# One transposed solve for terminal noise

The aim is the open-circuit noise voltage at a transistor terminal, computed from carrier noise everywhere inside the device. Cover the lines below each "Predict" prompt and answer before reading on.

## 1. Premises and conventions

- Phasors vary as $e^{i\omega t}$ with $\omega=2\pi f$. Spectra are one-sided: $\langle \delta V^2\rangle=\int_0^\infty S_V\,df$.
- The drift-diffusion equations are discretised by the box method on a tensor-product mesh and linearised about a steady bias point.
- The noise source is the velocity fluctuation of independent carriers, with isotropic diffusivity $D$. Generation-recombination noise is left out.
- The output terminal is open for small signals. All other terminals are held at fixed voltage.

Each carrier-continuity row is written in amperes: electric current leaving the box, plus the rate of change of stored charge, plus the recombination term, equals injected current. The output contact has one row of its own: the total current leaving it into the device, displacement current included, equals injected current. The linear system is

$$A(\omega)\,x=s,\qquad \delta V=e^{T}x, \tag{1}$$

where $x$ holds the small-signal unknowns, $s$ the injected currents, and $e$ selects the output voltage. $A$ is assumed invertible.

## 2. From many solves to one

A unit current injected in row $i$ means $s=b_i$, the $i$-th unit vector. The transfer impedance is $Z_i=e^TA^{-1}b_i$.

**Predict:** must (1) be solved once for every $i$?

No. Group the factors the other way. Since $e^TA^{-1}=(A^{-T}e)^T$,

$$A^{T}z=e,\qquad Z_i=z^{T}b_i=z_i. \tag{2}$$

One solve with the transposed matrix gives $Z_i$ for all rows. The transpose carries no complex conjugation, because (1) contains none. Symmetry of $A$ was not used.

At a contact held at fixed voltage, injected current goes to the source and leaves $x$ unchanged, so $Z=0$ there.

## 3. How strong is the source on one mesh edge?

Let $C(t)=\langle \delta v(t)\,\delta v(0)\rangle$ be the correlation function of one velocity component of one carrier. The Wiener–Khinchin theorem and the Green–Kubo relation state

$$S_v=4\int_0^\infty C(t)\cos\omega t\,dt,\qquad D=\int_0^\infty C(t)\,dt .$$

For $C=\langle \delta v^2\rangle e^{-t/\tau}$ this gives $S_v=4D/(1+\omega^2\tau^2)$. We take $\omega\tau\ll1$, so $S_v=4D$.

Consider an edge of length $l$ whose box face has area $\sigma$. The volume $\sigma l$ around it holds $N=n\sigma l$ carriers of density $n$. The volume-averaged current through the face fluctuates by $\delta I=\pm(q/l)\sum_k\delta v_k$, with the sign of the carrier charge.

**Predict:** does $S_I$ grow as $N$ or as $N^2$?

Independent carriers add their spectra, so it grows as $N$:

$$S_I=\frac{q^2}{l^2}\,N\,4D=4q^2Dn\,\frac{\sigma}{l}. \tag{3}$$

Different edges of one direction own different volumes, hence different carriers. Edges of different directions involve different velocity components, which are uncorrelated by isotropy. All edge sources are therefore uncorrelated.

## 4. From edge to terminal

A fluctuation $\delta I$ flowing from node $i$ to node $j$ leaves one box and enters the other.

**Predict:** which combination of $Z_i$ and $Z_j$ reaches the terminal?

The injection is $-\delta I$ in row $i$ and $+\delta I$ in row $j$, so

$$\delta V=(Z_j-Z_i)\,\delta I .$$

With uncorrelated edges, the squared moduli add:

$$S_V=\sum_{\text{edges}}4q^2Dn\,\frac{\sigma}{l}\,|Z_j-Z_i|^2. \tag{4}$$

Let $Z$ be continuously differentiable, and $D$ and $n$ continuous. For an edge along direction $\alpha$, $Z_j-Z_i=l\,\partial_\alpha Z+o(l)$. Each term of (4) becomes $4q^2Dn\,|\partial_\alpha Z|^2\,\sigma l$ to leading order. The volumes $\sigma l$ of each direction tile the device, so refinement gives

$$\boxed{S_V=\int 4q^2Dn\,|\nabla Z|^2\,dV} \tag{5}$$

for one carrier type. With electrons and holes, each type has its own continuity rows, its own $Z$ and its own integral; their independent contributions add.

## 5. First check: a uniform resistor

Take a p-type bar of length $L$, cross-section $a$, hole density $p$ and mobility $\mu$, at equilibrium. Its end $x=0$ is grounded and its end $x=L$ is the output. Electron current and charge storage are left out.

The hole current density is $-q\mu p\nabla\varphi$, with $\varphi$ the hole quasi-Fermi potential. At equilibrium $\nabla\varphi=0$, so the linearised current density is $-q\mu p\nabla\delta\varphi$. Each edge acts as a conductance $q\mu p\,\sigma/l$, and the matrix in the unknowns $\delta\varphi$ is symmetric. The transposed solve is then the response to 1 A fed into the output:

$$Z(x)=R\,\frac{x}{L},\qquad R=\frac{L}{q\mu pa}.$$

Boltzmann statistics give the Einstein relation $D=\mu k_BT/q$. Formula (5) yields

$$S_V=4q^2Dp\,\frac{R^2}{L^2}\,aL=4k_BT\,(q\mu pa)\frac{R^2}{L}=4k_BTR .$$

## 6. The base of a SiGe transistor

Now model the p-type base of an npn SiGe transistor at zero bias as a strip with a base contact at $x=L$ alone. Holes flow laterally through the cross-section $a=wb$, where $w$ is the base thickness and $b$ the emitter length. The far edge $x=0$ is closed to hole current. The junctions couple the strip to grounded emitter and collector through a capacitance $c$ per unit length. Junction conductance and electron current are left out, and $Z$ depends on $x$ alone.

Let $r=1/(q\mu p\,wb)$ be the resistance per unit length. With node spacing $h$, an interior row of the symmetric matrix reads

$$\frac{2Z_i-Z_{i-1}-Z_{i+1}}{rh}+i\omega c\,h\,Z_i=0,$$

where the factor $i$ in $i\omega$ is the imaginary unit. The end rows have one neighbour and half the capacitance; the row at the contact has right-hand side 1. As $h\to0$,

$$Z''=\gamma^2Z,\quad \gamma^2=i\omega rc,\quad Z'(0)=0,\quad Z'(L)=r .$$

The solution and its slope are

$$Z=\frac{r\cosh\gamma x}{\gamma\sinh\gamma L},\qquad Z'=r\,\frac{\sinh\gamma x}{\sinh\gamma L}.$$

Because $4q^2Dp\,wb=4k_BT/r$, formula (5) becomes

$$S_V=\frac{4k_BT}{r}\int_0^L|Z'|^2dx
=4k_BT\,r\int_0^L\left|\frac{\sinh\gamma x}{\sinh\gamma L}\right|^2dx. \tag{6}$$

**Predict:** as $\omega\to0$, is the noise $4k_BTR$ with $R=rL$?

The ratio of hyperbolic sines tends to $x/L$, and $\int_0^L(x/L)^2dx=L/3$. The limit is $4k_BTR/3$: current fed into the contact leaves evenly along the strip, so the slope of $Z$ falls linearly to zero at the closed edge.

For any $\omega>0$, integrate by parts:

$$\int_0^L|Z'|^2dx=\big[Z^*Z'\big]_0^L-\int_0^LZ^*Z''dx=r\,Z^*(L)-\gamma^2\int_0^L|Z|^2dx .$$

The left side is real and $\gamma^2$ is imaginary. Taking real parts gives

$$S_V=4k_BT\,\mathrm{Re}\,Z(L),\qquad Z(L)=R\,\frac{\coth\gamma L}{\gamma L}. \tag{7}$$

This is Nyquist's theorem for the strip, obtained from the internal sources.

## 7. Numerical illustration

Take $T=$ 300 K and $f=$ 100 GHz. The strip is a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Hole density $p$ | 2 × 10¹⁸ cm⁻³ |
| Hole mobility $\mu$ | 150 cm² V⁻¹ s⁻¹ |
| Base thickness $w$ | 30 nm |
| Strip width $L$ | 500 nm |
| Emitter length $b$ | 5000 nm |
| Junction capacitance per area, $c/b$ | 0.005 F m⁻² |

Step by step:

1. The end-to-end resistance is $R=rL=$ 694 Ω.
2. The dimensionless frequency is $\omega rcL^2=|\gamma L|^2=$ 5.45.
3. Equation (7) gives $\mathrm{Re}\,Z(L)=$ 198 Ω, which is 0.285 $R$.
4. The integral (6) gives $\sqrt{S_V\times 1\ \mathrm{Hz}}=$ 1.81 nV.

**Predict:** does this lie above or below the low-frequency limit?

Below: the limit $4k_BTR/3$ corresponds to 1.96 nV.

The full result (7) is compared with the low-frequency limit $4k_BTR/3$ as $f$ varies, both as noise voltages in a 1 Hz band, with the temperature and the strip parameters held at the values above. The two agree at the low end of the frequency range, and the full result then falls steadily below the limit. At the marked frequency of 100 GHz it is lower by 7.5 %.

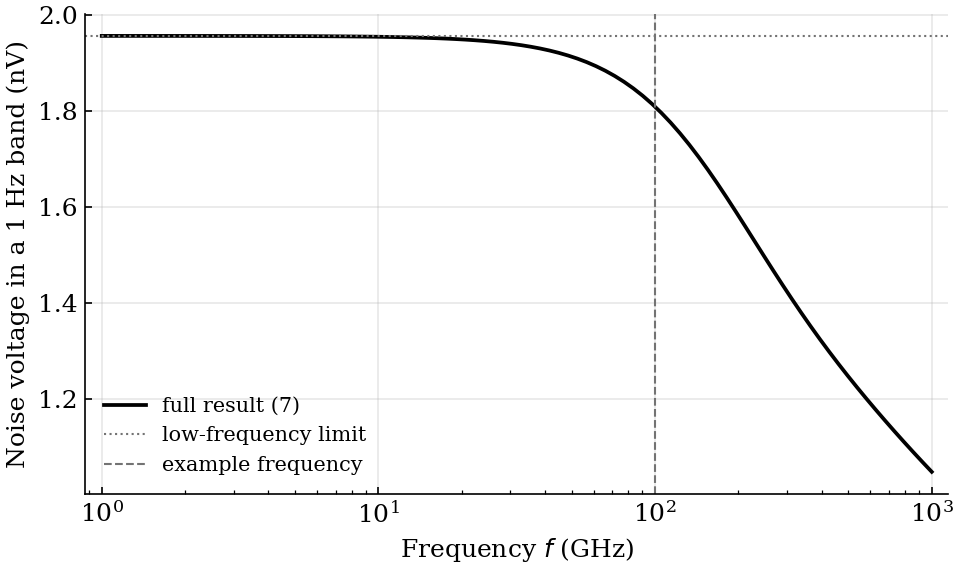

Finally, run the mesh algorithm itself. With 40 equal intervals, one transposed solve (2) followed by the edge sum (4) gives 1.809 nV, against 1.809 nV from the integral (6).